# The Thomas factor in the spin–orbit energy

The spin of a particle moving through a static electric field precesses for two reasons. In the rest frame there is a magnetic field, which exerts a torque on the magnetic moment. In addition, the rest frame changes from instant to instant as the particle accelerates, and the succession of Lorentz boosts contains a rotation. We calculate both angular velocities, add them, and construct the Hamiltonian that generates the resulting motion.

## Premises and conventions

We use SI units. The laboratory is an inertial frame with time $t$, and a dot means $d/dt$. The particle has mass $m$, charge $q$, position $\mathbf r$, velocity $\mathbf v$ and acceleration $\mathbf a=\dot{\mathbf v}$. For an electron $q=-e$ with $e>0$. We write

$$
\boldsymbol\beta=\frac{\mathbf v}{c},\qquad \gamma=\frac{1}{\sqrt{1-\beta^2}},\qquad \mathbf u=\gamma\boldsymbol\beta ,
$$

so that $\gamma^2=1+u^2$. The momentum is $\mathbf p=mc\,\mathbf u$, the orbital angular momentum is $\mathbf L=\mathbf r\times\mathbf p$, and the proper time obeys $d\tau=dt/\gamma$. Four-vectors are columns with the time component first, and the metric has signature $(+,-,-,-)$. Three-vectors are also columns, so $\mathbf u\mathbf u^{T}$ is a $3\times3$ matrix. A vector $\mathbf S$ is said to precess with angular velocity $\boldsymbol\Omega$ if $\dot{\mathbf S}=\boldsymbol\Omega\times\mathbf S$.

The *rest frame* $K(t)$ is the inertial frame that moves with velocity $\mathbf v(t)$ and is reached from the laboratory by a pure boost, without a rotation. This definition fixes its axes. The derivation rests on five premises.

1. **Field.** In the laboratory there is no magnetic field, and the electric field is static and central. With $V(r)$ the potential energy of the particle,
$$
q\mathbf E=-\frac1r\frac{dV}{dr}\,\mathbf r . \tag{1}
$$

2. **Spin and moment.** The spin is described by a four-vector $\Sigma$ whose components in $K(t)$ are $(0,\mathbf S)$. The particle has no electric dipole moment in this frame, and its magnetic moment there is
$$
\boldsymbol\mu=\frac{gq}{2m}\,\mathbf S , \tag{2}
$$
with a constant $g$. In this convention a positive $g$ makes the moment of an electron antiparallel to its spin.

3. **Torque.** In the inertial frame in which the particle is momentarily at rest, the space components of $d\Sigma/d\tau$ equal $\boldsymbol\mu\times\mathbf B'$, where $\mathbf B'$ is the magnetic field in that frame.

4. **Orbit.** The trajectory follows from the Lorentz force, $\dot{\mathbf p}=q\mathbf E$, with spin-dependent forces left out.

5. **Quantization.** The spin is $1/2$, and the motion is slow, $\beta\ll1$, so that we keep terms through order $1/c^2$. The canonical operators $\mathbf r$ and $\mathbf p$ commute with $\mathbf S$. The Hamiltonian is rotationally invariant, and its Heisenberg equation for $\mathbf S$ reproduces the classical precession to this order.

The first four premises determine the classical precession at any speed below $c$. The fifth enters when we pass to the energy.

## Larmor precession in the rest frame

For a purely electric laboratory field, the Lorentz transformation of the electromagnetic field gives in $K(t)$

$$
\mathbf B'=-\gamma\,\frac{\mathbf v\times\mathbf E}{c^2}. \tag{3}
$$

By (2), the torque is $\boldsymbol\mu\times\mathbf B'=-(gq/2m)\,\mathbf B'\times\mathbf S$. This is a change of spin per unit proper time. To obtain the change per unit laboratory time we divide by $\gamma$, which cancels the factor $\gamma$ in (3):

$$
\frac1\gamma\,\boldsymbol\mu\times\mathbf B'=\boldsymbol\omega_L\times\mathbf S,\qquad
\boldsymbol\omega_L=\frac{gq}{2mc^2}\,\mathbf v\times\mathbf E . \tag{4}
$$

We call $\boldsymbol\omega_L$ the Larmor angular velocity. For the central field (1), with $\mathbf L=\gamma m\,\mathbf r\times\mathbf v$,

$$
q\,\mathbf v\times\mathbf E=-\frac1r\frac{dV}{dr}\,\mathbf v\times\mathbf r=\frac{1}{\gamma m}\,\frac1r\frac{dV}{dr}\,\mathbf L . \tag{5}
$$

The charge has been absorbed into $V$, so the formulas that follow hold for either sign of $q$. Equations (2), (3) and (5) give the energy of the magnetic moment in the rest-frame field:

$$
H_L=-\boldsymbol\mu\cdot\mathbf B'=\frac{g}{2m^2c^2}\,\frac1r\frac{dV}{dr}\,\mathbf L\cdot\mathbf S . \tag{6}
$$

Equation (4) is not yet an equation for $\dot{\mathbf S}$. Premise 3 gives the rate of change of the spin components in one fixed inertial frame, whereas $\mathbf S(t)$ and $\mathbf S(t+dt)$ are components in two different frames, $K(t)$ and $K(t+dt)$. We need the transformation between them.

## The rotation contained in successive boosts

The pure boost that converts components in $K(t)$ into laboratory components is, in block form,

$$
\Lambda=\begin{pmatrix}\gamma&\mathbf u^{T}\\[2pt] \mathbf u&\mathbb 1+\dfrac{\mathbf u\mathbf u^{T}}{\gamma+1}\end{pmatrix},\qquad
\Lambda^{-1}=\begin{pmatrix}\gamma&-\mathbf u^{T}\\[2pt] -\mathbf u&\mathbb 1+\dfrac{\mathbf u\mathbf u^{T}}{\gamma+1}\end{pmatrix}. \tag{7}
$$

It takes the rest-frame four-velocity $(c,\mathbf 0)$ to $c(\gamma,\mathbf u)$ and leaves spatial vectors perpendicular to $\mathbf u$ unchanged. Components in $K(t+dt)$ are converted into components in $K(t)$ by passing through the laboratory. To first order in $dt$,

$$
\Lambda^{-1}(t)\,\Lambda(t+dt)=\mathbb 1+\Lambda^{-1}\dot\Lambda\,dt . \tag{8}
$$

Differentiation of (7) gives

$$
\dot\Lambda=\begin{pmatrix}\dot\gamma&\dot{\mathbf u}^{T}\\[2pt] \dot{\mathbf u}&\dfrac{\dot{\mathbf u}\mathbf u^{T}+\mathbf u\dot{\mathbf u}^{T}}{\gamma+1}-\dfrac{\dot\gamma\,\mathbf u\mathbf u^{T}}{(\gamma+1)^2}\end{pmatrix}.
$$

We multiply block by block, using two consequences of $\gamma^2=1+u^2$:

$$
u^2=(\gamma-1)(\gamma+1),\qquad \mathbf u\cdot\dot{\mathbf u}=\gamma\dot\gamma .
$$

The time–time entry of $\Lambda^{-1}\dot\Lambda$ is $\gamma\dot\gamma-\mathbf u\cdot\dot{\mathbf u}=0$. The lower left block is

$$
-\dot\gamma\,\mathbf u+\dot{\mathbf u}+\frac{\gamma\dot\gamma}{\gamma+1}\,\mathbf u
=\dot{\mathbf u}-\frac{\dot\gamma}{\gamma+1}\,\mathbf u\equiv\mathbf b .
$$

The upper right block is its transpose:

$$
\gamma\dot{\mathbf u}^{T}-\frac{\gamma\dot\gamma}{\gamma+1}\,\mathbf u^{T}-(\gamma-1)\dot{\mathbf u}^{T}+\frac{(\gamma-1)\dot\gamma}{\gamma+1}\,\mathbf u^{T}=\mathbf b^{T}.
$$

The space–space block, which we call $W$, contains three kinds of outer product. Collecting their coefficients,

$$
W=\frac{\dot{\mathbf u}\mathbf u^{T}}{\gamma+1}
+\left[-1+\frac{1}{\gamma+1}+\frac{\gamma-1}{\gamma+1}\right]\mathbf u\dot{\mathbf u}^{T}
+\frac{\dot\gamma\,\bigl[-1+\gamma-(\gamma-1)\bigr]}{(\gamma+1)^2}\,\mathbf u\mathbf u^{T}.
$$

The first bracket equals $-1/(\gamma+1)$ and the second vanishes. Hence

$$
\Lambda^{-1}\dot\Lambda=\begin{pmatrix}0&\mathbf b^{T}\\ \mathbf b&W\end{pmatrix},\qquad
W=\frac{\dot{\mathbf u}\mathbf u^{T}-\mathbf u\dot{\mathbf u}^{T}}{\gamma+1}. \tag{9}
$$

The off-diagonal blocks generate a boost with velocity $c\,\mathbf b\,dt$. The block $W$ is antisymmetric and therefore generates a rotation. To find its axis, apply it to a vector $\mathbf S$ and use the identity $(\mathbf A\times\mathbf B)\times\mathbf C=\mathbf B(\mathbf A\cdot\mathbf C)-\mathbf A(\mathbf B\cdot\mathbf C)$:

$$
W\mathbf S=\frac{\dot{\mathbf u}(\mathbf u\cdot\mathbf S)-\mathbf u(\dot{\mathbf u}\cdot\mathbf S)}{\gamma+1}=-\boldsymbol\omega_T\times\mathbf S , \tag{10}
$$

where

$$
\boldsymbol\omega_T=\frac{\dot{\mathbf u}\times\mathbf u}{\gamma+1}=\frac{\gamma^2}{\gamma+1}\,\frac{\mathbf a\times\mathbf v}{c^2}. \tag{11}
$$

The second form follows from $\dot{\mathbf u}=\dot\gamma\boldsymbol\beta+\gamma\dot{\boldsymbol\beta}$, whose first term is parallel to $\mathbf u$ and drops out of the cross product.

The vector $\boldsymbol\omega_T$ is the **Thomas angular velocity**. Equations (8) to (10) say that the axes of $K(t+dt)$ are turned through $-\boldsymbol\omega_T\,dt$ relative to the axes reached from $K(t)$ by a pure boost. No property of the force entered (11): it depends on the velocity and the acceleration alone, and it vanishes when they are parallel. For slow motion $\gamma^2/(\gamma+1)\to1/2$, and

$$
\boldsymbol\omega_T\simeq\frac{\mathbf a\times\mathbf v}{2c^2}.
$$

## The equation of motion of the spin

By premise 2, the laboratory components of the spin four-vector are $\Sigma=\Lambda\,(0,\mathbf S)^{T}$. We differentiate this product and then transform the derivative into the inertial frame $K(t)$ by multiplying with $\Lambda^{-1}$. With (9) and (10),

$$
\Lambda^{-1}\dot\Sigma=\begin{pmatrix}0\\ \dot{\mathbf S}\end{pmatrix}+\Lambda^{-1}\dot\Lambda\begin{pmatrix}0\\ \mathbf S\end{pmatrix}
=\begin{pmatrix}\mathbf b\cdot\mathbf S\\ \dot{\mathbf S}-\boldsymbol\omega_T\times\mathbf S\end{pmatrix}. \tag{12}
$$

The time component is the change that keeps $\Sigma$ orthogonal to the changing four-velocity. The space components are those to which premise 3 applies. Since $\dot\Sigma=\gamma^{-1}d\Sigma/d\tau$, they equal $\gamma^{-1}\boldsymbol\mu\times\mathbf B'$, which is $\boldsymbol\omega_L\times\mathbf S$ by (4). Therefore

$$
\dot{\mathbf S}=\boldsymbol\Omega\times\mathbf S,\qquad \boldsymbol\Omega=\boldsymbol\omega_L+\boldsymbol\omega_T . \tag{13}
$$

The length of $\mathbf S$ is conserved, because $\dot{\mathbf S}$ is perpendicular to $\mathbf S$.

Equation (13) shows that $\mathbf S$ precesses on a curved path even when there is no torque. For uniform circular motion with angular velocity $\boldsymbol\omega_0$ we have $\mathbf a=\boldsymbol\omega_0\times\mathbf v$ and $\mathbf a\times\mathbf v=-v^2\boldsymbol\omega_0$. With $\gamma^2\beta^2=\gamma^2-1$, equation (11) becomes

$$
\boldsymbol\omega_T=-(\gamma-1)\,\boldsymbol\omega_0 .
$$

A torque-free spin thus turns through the angle $2\pi(\gamma-1)$ per revolution, in the sense opposite to the orbital motion.

We now use premise 4. It gives $\dot{\mathbf u}=q\mathbf E/mc$, and the first form of (11) becomes

$$
\boldsymbol\omega_T=-\frac{\gamma}{\gamma+1}\,\frac{q}{mc^2}\,\mathbf v\times\mathbf E . \tag{14}
$$

The same electric field produces the rest-frame magnetic field and bends the path, so (4) and (14) are multiples of the same vector. Adding them and using (5),

$$
\boldsymbol\Omega=\left(\frac g2-\frac{\gamma}{\gamma+1}\right)\frac{q}{mc^2}\,\mathbf v\times\mathbf E
=\left(\frac{g}{2\gamma}-\frac{1}{\gamma+1}\right)\frac{1}{m^2c^2}\,\frac1r\frac{dV}{dr}\,\mathbf L . \tag{15}
$$

For slow motion, $1/\gamma=1-\beta^2/2+O(\beta^4)$ and $1/(\gamma+1)=1/2-\beta^2/8+O(\beta^4)$, so that

$$
\frac{g}{2\gamma}-\frac{1}{\gamma+1}=\frac{g-1}{2}-\frac{2g-1}{8}\,\beta^2+O(\beta^4).
$$

The factor multiplying this expression in (15) already contains $1/c^2$, so the term in $\beta^2$ contributes at order $1/c^4$. To the order specified in premise 5,

$$
\boldsymbol\Omega=\xi(r)\,\mathbf L,\qquad \xi(r)=\frac{g-1}{2m^2c^2}\,\frac1r\frac{dV}{dr}. \tag{16}
$$

## From the precession to the energy

For spin $1/2$, the unit matrix and the three components of $\mathbf S$ span all operators on the spin space. Any Hamiltonian can therefore be written

$$
H=H_0+\mathbf A\cdot\mathbf S ,
$$

where $H_0$ and $\mathbf A$ act on the orbital variables. With $[S_i,S_j]=i\hbar\,\epsilon_{ijk}S_k$ and summation over repeated indices, the Heisenberg equation reads

$$
\dot S_i=\frac i\hbar\,A_j\,[S_j,S_i]=\epsilon_{ijk}A_jS_k,\qquad\text{that is,}\qquad \dot{\mathbf S}=\mathbf A\times\mathbf S . \tag{17}
$$

Premise 5 requires this to agree with (13) and (16). Because the components of $\mathbf S$ are linearly independent, agreement means $\mathbf A=\xi(r)\mathbf L$. The order of the two factors is immaterial, since $\mathbf L$ commutes with any function of $r$. The spin-dependent part of the Hamiltonian is thus

$$
\boxed{\,H_{SO}=\frac{g-1}{2m^2c^2}\,\frac1r\frac{dV}{dr}\,\mathbf L\cdot\mathbf S\,} \tag{18}
$$

This result holds under premises 1 to 5, that is, for a slow particle of spin $1/2$ in a static central electric field, through order $1/c^2$. The spin-dependent force that follows from (18) is itself of order $1/c^2$. It would change $\boldsymbol\Omega$ at order $1/c^4$, so its omission in premise 4 is consistent with the order retained.

Equation (18) is the sum of the magnetic energy (6) and the Thomas energy:

$$
H_{SO}=H_L+H_T,\qquad H_T=-\frac{1}{2m^2c^2}\,\frac1r\frac{dV}{dr}\,\mathbf L\cdot\mathbf S . \tag{19}
$$

The Thomas term does not contain $g$. It subtracts a fixed amount and so replaces $g$ by $g-1$. For $g\neq0$,

$$
H_{SO}=\frac{g-1}{g}\,H_L ,
$$

and for $g=2$ the ratio is $1/2$. This is the **Thomas factor**: at $g=2$ the kinematic rotation cancels half of the Larmor precession, and with it half of the magnetic energy.

The angular velocity $\boldsymbol\Omega$ of (15) and its two parts, (4) and (14), are plotted against $\beta$ as multiples of $q\,\mathbf v\times\mathbf E/mc^2$, for the assumed value $g$ = 2. In these units the Larmor part is constant, while the Thomas part, $-\gamma/(\gamma+1)$, goes from $-1/2$ for slow motion to $-1$ as $\beta\to1$. The factor $1/2$ therefore belongs to slow motion: at higher speeds the Thomas rotation cancels more than half of the Larmor precession, and for this $g$ the cancellation becomes complete as the speed approaches $c$.

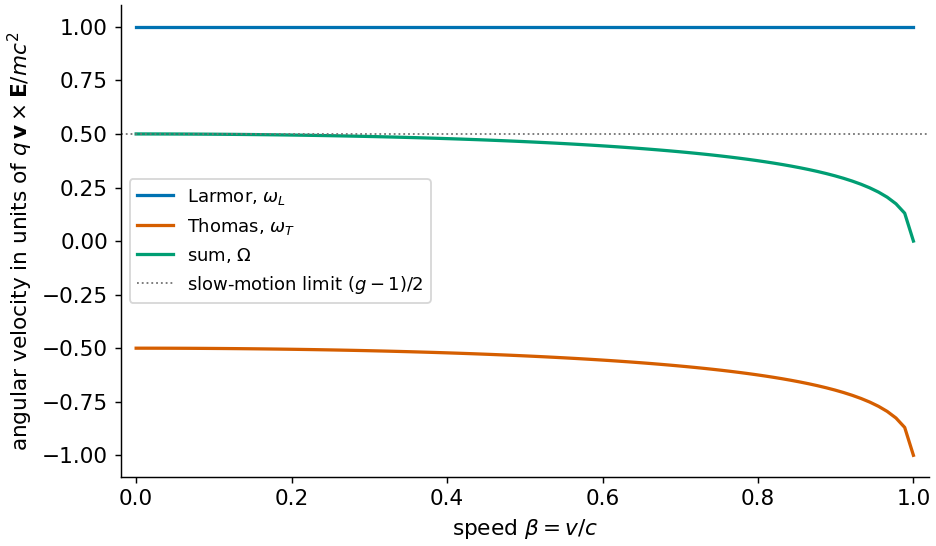

## First-order level shifts

The spin-independent part $H_0$ is $p^2/2m+V(r)$ plus corrections of order $1/c^2$. The precession does not determine these corrections, since they commute with $\mathbf S$. They are rotationally invariant by premise 5, so in first order they shift all states with given radial and orbital quantum numbers equally and drop out of the splitting.

The operator $H_{SO}$ commutes with $\mathbf L^2$ and with the total angular momentum $\mathbf J=\mathbf L+\mathbf S$. Within a level with quantum numbers $n$ and $l$ it is diagonal in the states of definite $j$, because

$$
\mathbf L\cdot\mathbf S=\tfrac12\left(\mathbf J^2-\mathbf L^2-\mathbf S^2\right)
$$

has the eigenvalues $\tfrac12\hbar^2\left[j(j+1)-l(l+1)-\tfrac34\right]$. For $l\ge1$ these are $\hbar^2l/2$ when $j=l+\tfrac12$ and $-\hbar^2(l+1)/2$ when $j=l-\tfrac12$. Define $\zeta_{nl}=\hbar^2\langle\xi(r)\rangle_{nl}$, the average being taken in the unperturbed radial state. First-order perturbation theory, which requires shifts small compared with the distance to the other levels coupled by $H_{SO}$, then gives

$$
\delta E_{j=l+1/2}=\frac l2\,\zeta_{nl},\qquad \delta E_{j=l-1/2}=-\frac{l+1}{2}\,\zeta_{nl},\qquad
\Delta E=\left(l+\tfrac12\right)\zeta_{nl}, \tag{20}
$$

where $\Delta E$ is the first shift minus the second. For an attractive potential, $dV/dr>0$, and for $g>1$, the state of larger $j$ lies higher.

## The 2p splitting of hydrogen

We model hydrogen as an electron of mass $m=m_e$ bound to a fixed point charge $+e$ that has no magnetic moment, and we take the assumed value $g$ = 2. In terms of the fine-structure constant $\alpha=e^2/4\pi\varepsilon_0\hbar c$ and the Bohr radius $a_0=\hbar/mc\alpha$,

$$
V=-\frac{\alpha\hbar c}{r},\qquad \frac1r\frac{dV}{dr}=\frac{\alpha\hbar c}{r^3}.
$$

The unperturbed energies are $E_n=-\alpha^2mc^2/2n^2$. The 2s and 2p states are degenerate, but $H_{SO}$ does not mix them because it commutes with $\mathbf L^2$. The normalized 2p radial function is

$$
R_{21}(r)=\frac{r\,e^{-r/2a_0}}{2\sqrt6\,a_0^{5/2}},
$$

and it gives

$$
\left\langle\frac1{r^3}\right\rangle_{2p}=\int_0^\infty\frac{R_{21}^2}{r^3}\,r^2\,dr=\frac{1}{24a_0^5}\int_0^\infty r\,e^{-r/a_0}\,dr=\frac{1}{24a_0^3}.
$$

Inserting this average into the definition of $\zeta_{nl}$ and using (20) with $l=1$, we obtain

$$
\zeta_{2p}=\frac{(g-1)\hbar^2}{2m^2c^2}\,\frac{\alpha\hbar c}{24a_0^3}=\frac{g-1}{48}\,\alpha^4mc^2,\qquad
\Delta E=\frac32\,\zeta_{2p}=\frac{g-1}{32}\,\alpha^4mc^2 . \tag{21}
$$

The constants are $1/\alpha$ = 137.036 and $mc^2$ = 5.110 × 10⁵ eV. By the virial theorem, $\langle p^2\rangle/2m=-E_2$, so the mean square of $\beta$ is $\alpha^2/4$ = 1.33 × 10⁻⁵. The splitting (21) is 2.40 × 10⁻⁵ times the distance $E_3-E_2$ to the nearest other p level. Both numbers are much smaller than one, as slow motion and first-order perturbation theory require.

By (3) and (5), the rest-frame field within the 2p level is $\mathbf B'=B_0\mathbf L/\hbar$, with

$$
B_0=\frac{\hbar}{emc^2}\,\frac{\alpha\hbar c}{24a_0^3}.
$$

Its value is $B_0$ = 0.522 T. With the Bohr magneton $\mu_B=e\hbar/2m$, the corresponding energy is $\mu_BB_0=\alpha^4mc^2/48$ = 0.0302 meV. The Larmor term contributes $g$ times this energy to $\zeta_{2p}$, and the Thomas term contributes $-1$ times it. The resulting shifts and splittings are listed below, with $h=2\pi\hbar$.

| Term | Shift of $2p_{3/2}$ (meV) | Shift of $2p_{1/2}$ (meV) | $\Delta E$ (meV) | $\Delta E/h$ (GHz) |
|---|---|---|---|---|
| Larmor, $H_L$ | 0.0302 | −0.0604 | 0.0906 | 21.9 |
| Thomas, $H_T$ | −0.0151 | 0.0302 | −0.0453 | −10.9 |
| Sum, $H_{SO}$ | 0.0151 | −0.0302 | 0.0453 | 10.9 |

The magnetic energy alone would separate the two levels by 21.90 GHz. The Thomas precession removes half of this, and in the model the $2p_{3/2}$ level lies above the $2p_{1/2}$ level by $\alpha^4mc^2/32$ = 0.0453 meV, or 10.95 GHz.